\section*{Opposite surface preferences do not cancel under a top coat}

A top coat that prefers one block as strongly as the substrate prefers the other does not make a block copolymer film neutral. The attempt below concludes that it does, and it is wrong.

\subsection*{Model and conventions}

A symmetric AB diblock forms strongly segregated lamellae of natural period $L_0$ = 10 nm. It fills a laterally unbounded gap of thickness $H$ between a substrate (index $b$) and a vapour-deposited top coat (index $t$), both flat and rigid. We compare the free energies per film area of parallel and perpendicular lamellae with sharp, flat interfaces.

With $\gamma_{Aw}$ and $\gamma_{Bw}$ the contact energies of the blocks at wall $w$, define
\begin{equation}
D_w=\gamma_{Aw}-\gamma_{Bw},\qquad w=b,t.
\end{equation}
A wall with $D_w<0$ prefers A. Perpendicular lamellae keep the period $L_0$ and cover each wall half with A and half with B, at a cost $(\gamma_{Aw}+\gamma_{Bw})/2$.

At period $L$, chain stretching and the AB interfacial tension $\gamma$ give the free energy per volume
\begin{equation}
f(L)=\frac{\gamma L^2}{L_0^3}+\frac{2\gamma}{L},
\end{equation}
where the stretching coefficient places the minimum at $L_0$. A parallel stack holds a whole number $m$ of half periods, each with one AB interface, so $\lambda=L/L_0=2H/(mL_0)$. Its strain cost is
\begin{equation}
E_m=H\,[f(L)-f(L_0)]=\frac{m\gamma}{2}(\lambda-1)^2(\lambda+2).
\label{eq:strain}
\end{equation}
If $W_m$ is the wall energy that the stack saves relative to perpendicular lamellae, the free energy difference is
\begin{equation}
\Delta F_m=E_m-W_m,
\end{equation}
and a negative value favours the parallel stack.

Take $H$ = 14 nm, with the assumed model parameters $\gamma$ = 4 mJ/m$^2$ and $D$ = 0.5 mJ/m$^2$, where $D_b=-D$ and $D_t=+D$. All numerical results belong to this model.

\subsection*{The wrong attempt}

Changing a wall from half coverage to full coverage by A changes its energy by $D_w/2$. Add the two signed preferences, and let the stack present whichever block the sum favours:
\begin{equation}
W_m=\tfrac12\,|D_b+D_t|\quad\mbox{for every } m.\qquad\mbox{(wrong)}
\label{eq:wrong}
\end{equation}
Equal and opposite walls then give $W_m=0$ and $\Delta F_m=E_m\ge0$. The least strained stack in our film has $m=3$, for which $\Delta F_3$ = +0.0782 mJ/m$^2$. The wrong answer is that the walls are neutral, that this film prefers to stand perpendicular, and that no thickness favours parallel lamellae.

\subsection*{The symptom}

Write out the $m=3$ stack from substrate to top coat: AB, BA, AB. It puts A on the substrate and B on the top coat, so both walls touch their preferred block. Now exchange A and B throughout. The strain is unchanged, but each wall costs $D$ more.

The two stacks therefore differ by $2D$, and the perpendicular wall energy is their mean. One stack must save $D$, whereas Eq.~\eqref{eq:wrong} says that the better one saves nothing.

\subsection*{The faulty line}

Equation~\eqref{eq:wrong} is at fault. Adding $D_b$ and $D_t$ with the same coefficient assumes that the same block touches both walls. Each half period switches the block, so this is true for even $m$ and false for odd $m$.

\subsection*{The mended derivation}

Let $s_w=+1$ if A touches wall $w$ and $s_w=-1$ if B does. Relative to perpendicular lamellae, the wall energy is
\begin{equation}
U=\tfrac12(s_bD_b+s_tD_t),\qquad s_t=(-1)^m s_b.
\end{equation}
Choosing $s_b$ to minimise $U$ gives
\begin{equation}
W_m=\tfrac12\,\bigl|D_b+(-1)^mD_t\bigr|.
\label{eq:right}
\end{equation}
For one parity of $m$ the two terms have the same sign, and each wall selects its block:
\begin{equation}
\max_m W_m=\tfrac12\bigl(|D_b|+|D_t|\bigr).
\end{equation}
Parallel lamellae gain this full amount where the strain of that stack vanishes. For like signs these thicknesses are $H=nL_0$, and for opposite signs they are $H=(n-\tfrac12)L_0$, with $n=1,2,\dots$ Reversing one preference moves the favoured thicknesses and leaves the gain unchanged.

Neutrality means $W_m=0$ for both parities. By Eq.~\eqref{eq:right} this requires $D_b+D_t=0$ and $D_b-D_t=0$, so each wall must be neutral separately.

\subsection*{The size of the error}

In our film $W_3=D$, so $\Delta F_3$ = −0.422 mJ/m$^2$ instead of +0.0782 mJ/m$^2$. The predicted orientation reverses. The error is 0.500 mJ/m$^2$, or 8.0 $k_BT$ per area $L_0^2$ for an anneal at $T$ = 450 K.

The thickness window is also misjudged. A stack with $W_m=D$ beats perpendicular lamellae wherever $E_m<D$. In Eq.~\eqref{eq:strain}, $(\lambda-1)^2(\lambda+2)=\lambda^3-3\lambda+2$, so substituting $\lambda=2\cos\theta$ turns $E_m=D$ into $\cos3\theta=D/(m\gamma)-1$. For $D<m\gamma$, parallel lamellae win between
\begin{equation}
H_\pm=mL_0\cos\frac{\pi\mp\varphi_m}{3},\qquad
\varphi_m=\arccos\left(1-\frac{D}{m\gamma}\right).
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Wall signs & $m$ & $H_-$ (nm) & $H_+$ (nm)\\
\hline
opposite & 1 & 3.5 & 6.4\\
opposite & 3 & 12.4 & 17.4\\
opposite & 5 & 21.7 & 28.2\\
like & 2 & 7.9 & 12.0\\
like & 4 & 17.0 & 22.8
\end{tabular}
\end{center}

With opposite walls, parallel lamellae are favoured over 50\% of the thickness range from $L_0$ to $2L_0$, where the wrong attempt predicts none. A neutral top coat on the same substrate would give $W_3=D/2$. The coat chosen to cancel the substrate thus doubles the wall energy that drives this film parallel.

The free energy difference $\Delta F_m$, minimised over $m$, is plotted against the thickness $H$ for opposite walls with $L_0$ = 10 nm, $\gamma$ = 4 mJ/m$^2$ and $D$ = 0.5 mJ/m$^2$. The wrong curve never falls below zero, whereas the mended one dips to $-D$ at $H=(n-\tfrac12)L_0$ and is negative in the tabulated windows for $m=1$, 3 and 5. Our film, at $H$ = 14 nm, lies inside the $m=3$ window.

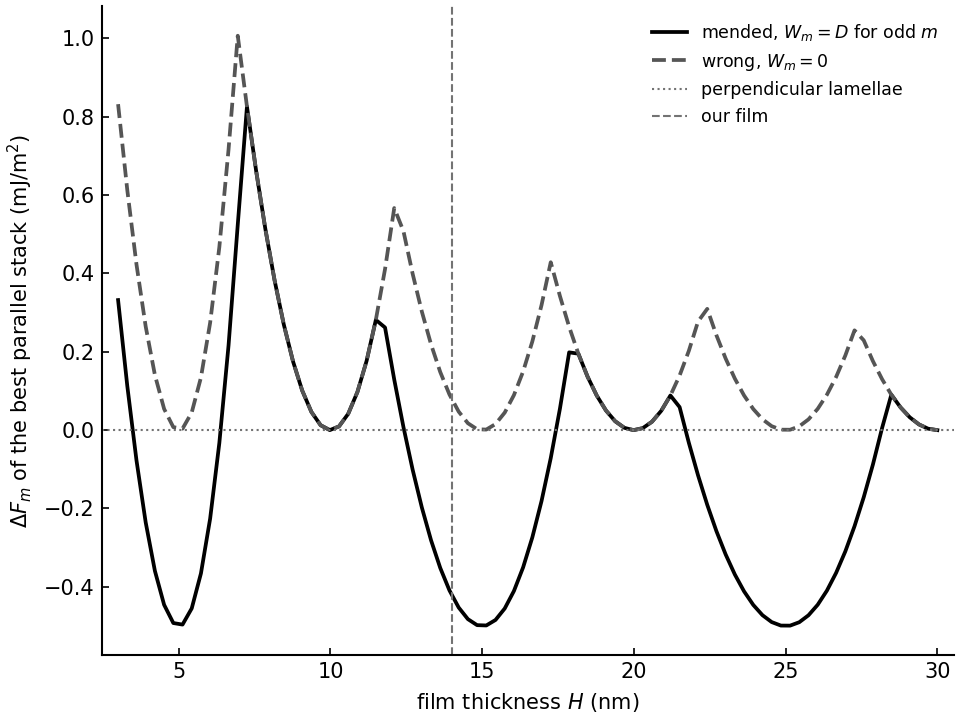

